The reaction barrier at the lower edge of the ALD window

The result under comment reads:

"A dose of length t_d and a purge of length t_p keep both losses below ε in the temperature window

E_r / (R ln(A t_d / ln(1/ε))) < T < E_d / (R ln(ν t_p / ε)).

The window vanishes when these edges cross."

Alumina is grown from a metal precursor that leaves methyl groups on the surface and from water, which replaces them by hydroxyl groups. The dose considered here is the slow water dose. The comments follow one assumption: that the barrier E_r stays the same from the first methyl group to the last.

1. "losses below ε"

Two fractions are meant, and each is bounded separately. The first is x(t_d), the fraction of the methyl groups present at the start of the water dose that is still there at its end. The second is the fraction of the newly formed hydroxyl groups that leaves during the purge. Every water dose starts at x = 1. The model treats both processes as first order, at one temperature T, with molar energies and the gas constant R. The water pressure is held fixed and is contained in A, so A has the unit 1/s. A and ν do not depend on T.

2. "ln(1/ε)" in the lower edge

With k = A exp(−E_r/RT), the dose obeys

dx/dt = −k x.

Separating the variables gives the time needed to bring x from 1 down to ε:

k t = ∫ dx/x from ε to 1 = ln(1/ε) = L.

The dose is long enough if k t_d > L. Taking the logarithm of A t_d exp(−E_r/RT) > L gives

E_r/RT < Λ, with Λ = ln(A t_d / L).

For Λ > 0 this is T > T₀, where T₀ = E_r/(RΛ). If A t_d ≤ L, no finite temperature completes the dose in the time t_d, because k stays below A for a positive barrier.

3. "ε" in the upper edge

The purge removes the fraction 1 − exp(−k_d t_p), with k_d = ν exp(−E_d/RT). Keeping it below ε requires

k_d t_p < −ln(1−ε) = ε + ½ε² + …

The printed edge keeps the first term. Since −ln(1−ε) is larger than ε, the condition k_d t_p < ε is sufficient, and the printed edge errs on the safe side. It gives

T < T_U = E_d/(RM), with M = ln(ν t_p / ε) > 0.

The window is open if E_r/Λ < E_d/M.

4. Numbers for the setting

The recipe has t_d = 2 s, t_p = 5 s and ε = 0.01. The kinetic parameters belong to a model of alumina growth and are assumed: A = 10⁸ 1/s, E_r = 50 kJ/mol, ν = 10¹³ 1/s and E_d = 130 kJ/mol. All temperatures below are therefore results of the model.

L = 4.61, Λ = 17.6, M = 36.1
T₀ = 341.9 K
T_U = 432.5 K

The window is 90.6 K wide. Using −ln(1−ε) in place of ε would raise the upper edge by 0.060 K.

5. Where the constant barrier enters

It enters in the second comment, at the step from the rate law to ∫ dx/x. There k is taken out of the integral, which is allowed if k does not depend on x. A barrier that changes as methyl groups are replaced breaks this step. The separation of variables itself survives, because the rate still depends on x alone at fixed T.

The purge calculation contains no E_r. The upper edge therefore stays where it is, and the whole correction falls on the lower edge.

6. Dropping the assumption

Let the barrier change linearly with the conversion 1 − x:

E(x) = E_r + w(1 − x).

E_r is now the barrier at the start of the dose, and E_r + w is the barrier for the last groups. A positive w describes a water reaction that slows down beyond the loss of reactive groups. Both E_r and E_r + w are taken as positive. With b = w/RT the rate law becomes

dx/dt = −k x exp(−b(1 − x)),

where k keeps its old meaning, A exp(−E_r/RT). Separation now gives

k t = G(b) = ∫ exp(b(1 − x))/x dx from ε to 1.

In terms of the exponential integral Ei, whose derivative is exp(z)/z,

G(b) = exp(b) [Ei(−b) − Ei(−bε)].

For b = 0 the integral returns L. The dose is long enough if k t_d > G(w/RT).

7. Is there still a single lower edge?

The temperature now appears on both sides, so this needs an argument. Divide the condition by L, take logarithms and write β = 1/RT. The dose is long enough if

f(β) < Λ, with f(β) = βE_r + ln(G(βw)/L).

The derivative of f is E_r + w⟨1 − x⟩, where the brackets denote an average over x from ε to 1 with the positive weight exp(βw(1 − x))/x. This derivative is an average of the barriers E(x), all of which are positive. Hence f rises steadily from f(0) = 0 and, since its slope stays above the smaller of E_r and E_r + w, without bound. It meets Λ once. Temperatures above that point satisfy the condition and temperatures below it do not. Call this full lower edge T_L.

8. The first correction

Expand ln(G/L) to first order in b. The derivative of G at b = 0 is

∫ (1 − x)/x dx from ε to 1 = L − (1 − ε),

so that

ln(G/L) = m b + terms of order b², with m = 1 − (1 − ε)/L.

Inserting this in f(β) = Λ gives (E_r + m w)/RT = Λ, and therefore

T₁ = (E_r + m w)/(RΛ),
T₁ − T₀ = m w/(RΛ) = T₀ m w/E_r.

The relative shift of the edge is m times the relative change of the barrier over the dose. A barrier that rises with conversion moves the edge up and narrows the window. A barrier that falls moves it down.

9. Why m and not one half

A linear change of the barrier might suggest the midpoint value E_r + ½w. That would be an average over groups, each counted once. The edge depends on time instead. In a dose with constant barrier, the passage from x to x − dx takes the time dx/(kx), which is the share dx/(xL) of the whole dose. Averaging 1 − x with this weight gives m.

The weight favours small x. The fall from x = 1 to x = √ε takes ½L/k, which is half of the dose time, and the other half is spent between √ε and ε. Here √ε = 0.100, and m = 0.785. As ε tends to zero, L grows without bound and m tends to 1: a stricter demand on completeness brings the barrier of the last groups into the edge.

10. How large the correction is

Assume w = 5 kJ/mol, which is 10 % of the initial barrier. Then

T₁ − T₀ = 26.8 K
T₁ = 368.8 K

The shift takes away 29.6 % of the window of comment 4.

Solving f(β) = Λ numerically with the full G gives

T_L = 370.2 K
T_L − T₀ = 28.3 K

The first correction thus supplies 94.9 % of the full shift. If the dose is run at T₁ itself, the fraction of methyl groups left at its end is 0.0126, compared with the target of 0.01.

11. An expansion in b, although b exceeds 1

At T₀ the expansion parameter is b = 1.76. The result still holds together because the logarithm of G was expanded, not G. The next term shows this. The expansion of the logarithm of an averaged exponential continues with half the variance:

ln(G/L) = m b + ½v b² + …,
v = ½(1 − ε²)/L − ((1 − ε)/L)².

Here v is the variance of 1 − x under the weight dx/(xL). At T₁ the two terms are 1.28 and 0.0829, and both are to be compared with Λ = 17.6.

With the second term the edge condition reads

RΛT = E_r + m w + ½v w²/(RT).

Replacing T by T₁ in the last term, which changes nothing at order w², gives

T₂ = T₁ + ½v w²/(R²ΛT₁).

The added term is 1.7 K, and T₂ = 370.5 K lies closer to T_L than T₁ does.

12. On which side T₁ errs

The exponential function is convex, so Jensen's inequality gives ln(G/L) ≥ m b for either sign of w. At the temperature T₁ this means f ≥ Λ, and since f falls with rising temperature, T_L ≥ T₁. The first correction never places the edge too high.

For positive w there is also a ceiling. No group has a conversion 1 − x above 1, so ln(G/L) ≤ b, and

(E_r + m w)/(RΛ) ≤ T_L ≤ (E_r + w)/(RΛ).

In the setting the bounds are 368.8 K and 376.1 K. A process placed at the upper bound meets the demand on the dose without any numerical integration.

13. What happens at the uncorrected edge

Suppose the dose is run at T₀, in the belief that the barrier is constant. There k t_d = L, while the changing barrier demands k t = G(b). The dose ends at the value of x for which

∫ exp(b(1 − x′))/x′ dx′ from x to 1 = L.

The solution is x = 0.181, which is 18.1 times the permitted fraction.

A longer dose can repair this without heating. The required time is t_d G(b)/L, which is 4.30 times t_d, or 8.60 s. The first-order logarithm estimates the factor as exp(m b) = 3.98. Expanding G itself to first order would give 1 + m b = 2.38. The three values stand in the order G/L ≥ exp(m b) ≥ 1 + m b, by Jensen's inequality and by exp(z) ≥ 1 + z. Both estimates lead to the same edge shift at first order in w, but for the dose time at this b the exponential form is the closer one.

14. "The window vanishes when these edges cross"

With the first correction, the window is open if

(E_r + m w)/Λ < E_d/M.

The edges meet when w reaches

w₁ = (RΛT_U − E_r)/m = 16.9 kJ/mol.

The full condition is f = Λ at T = T_U. Since f grows with w at fixed temperature, it has one solution, and this is w = 15.3 kJ/mol. It is smaller than w₁, as comment 12 requires: T₁ lies at or below T_L, so the corrected formula announces the closing of the window too late. The assumed w of comment 10 is below both values, and the window of the model stays open, with a width of 62.3 K.

Setting the lower edge equal to T_U gives the value of w at which the window closes, and the plot shows this step for the full edge T_L and the first correction T₁, with t_d, t_p, ε, A, E_r, ν and E_d fixed at the values of comment 4. Both curves start near T₀ at small w and separate as w grows. The full edge lies higher and reaches T_U at w = 15.3 kJ/mol, whereas T₁ reaches it only at 16.9 kJ/mol.

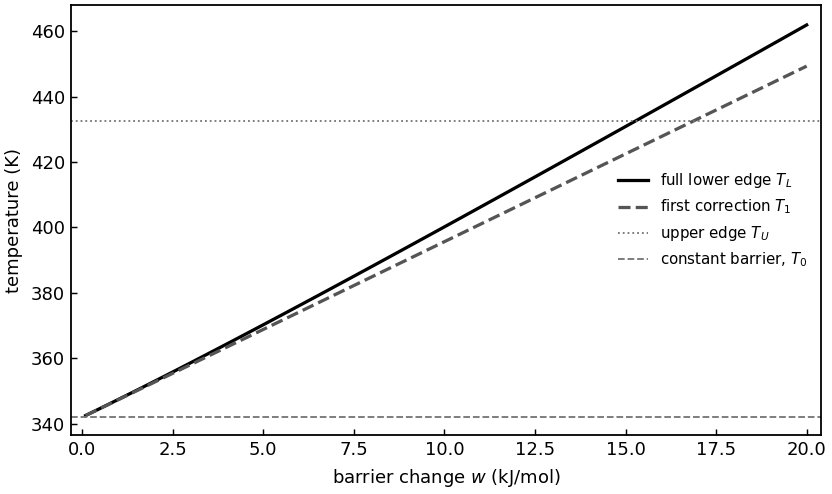

15. Which barrier belongs in the original formula

The corrected edge has the form of the original one with E_r replaced by E_r + m w. This is the barrier E(x) at the conversion 1 − x = m, that is, at

x = (1 − ε)/L = 0.215.

In the setting its value is 53.9 kJ/mol. A barrier determined from the initial rate of the water reaction is E_r, and it leaves the full first-order error in the edge. A barrier determined at x = (1 − ε)/L removes that error, and what remains starts with the variance term of comment 11.

This holds for a barrier linear in conversion, a first-order reaction at fixed water pressure and temperature, and a dose that starts with x = 1. Under these premises the original inequality keeps its form to first order in w, provided that E_r is read as the barrier at x = (1 − ε)/L.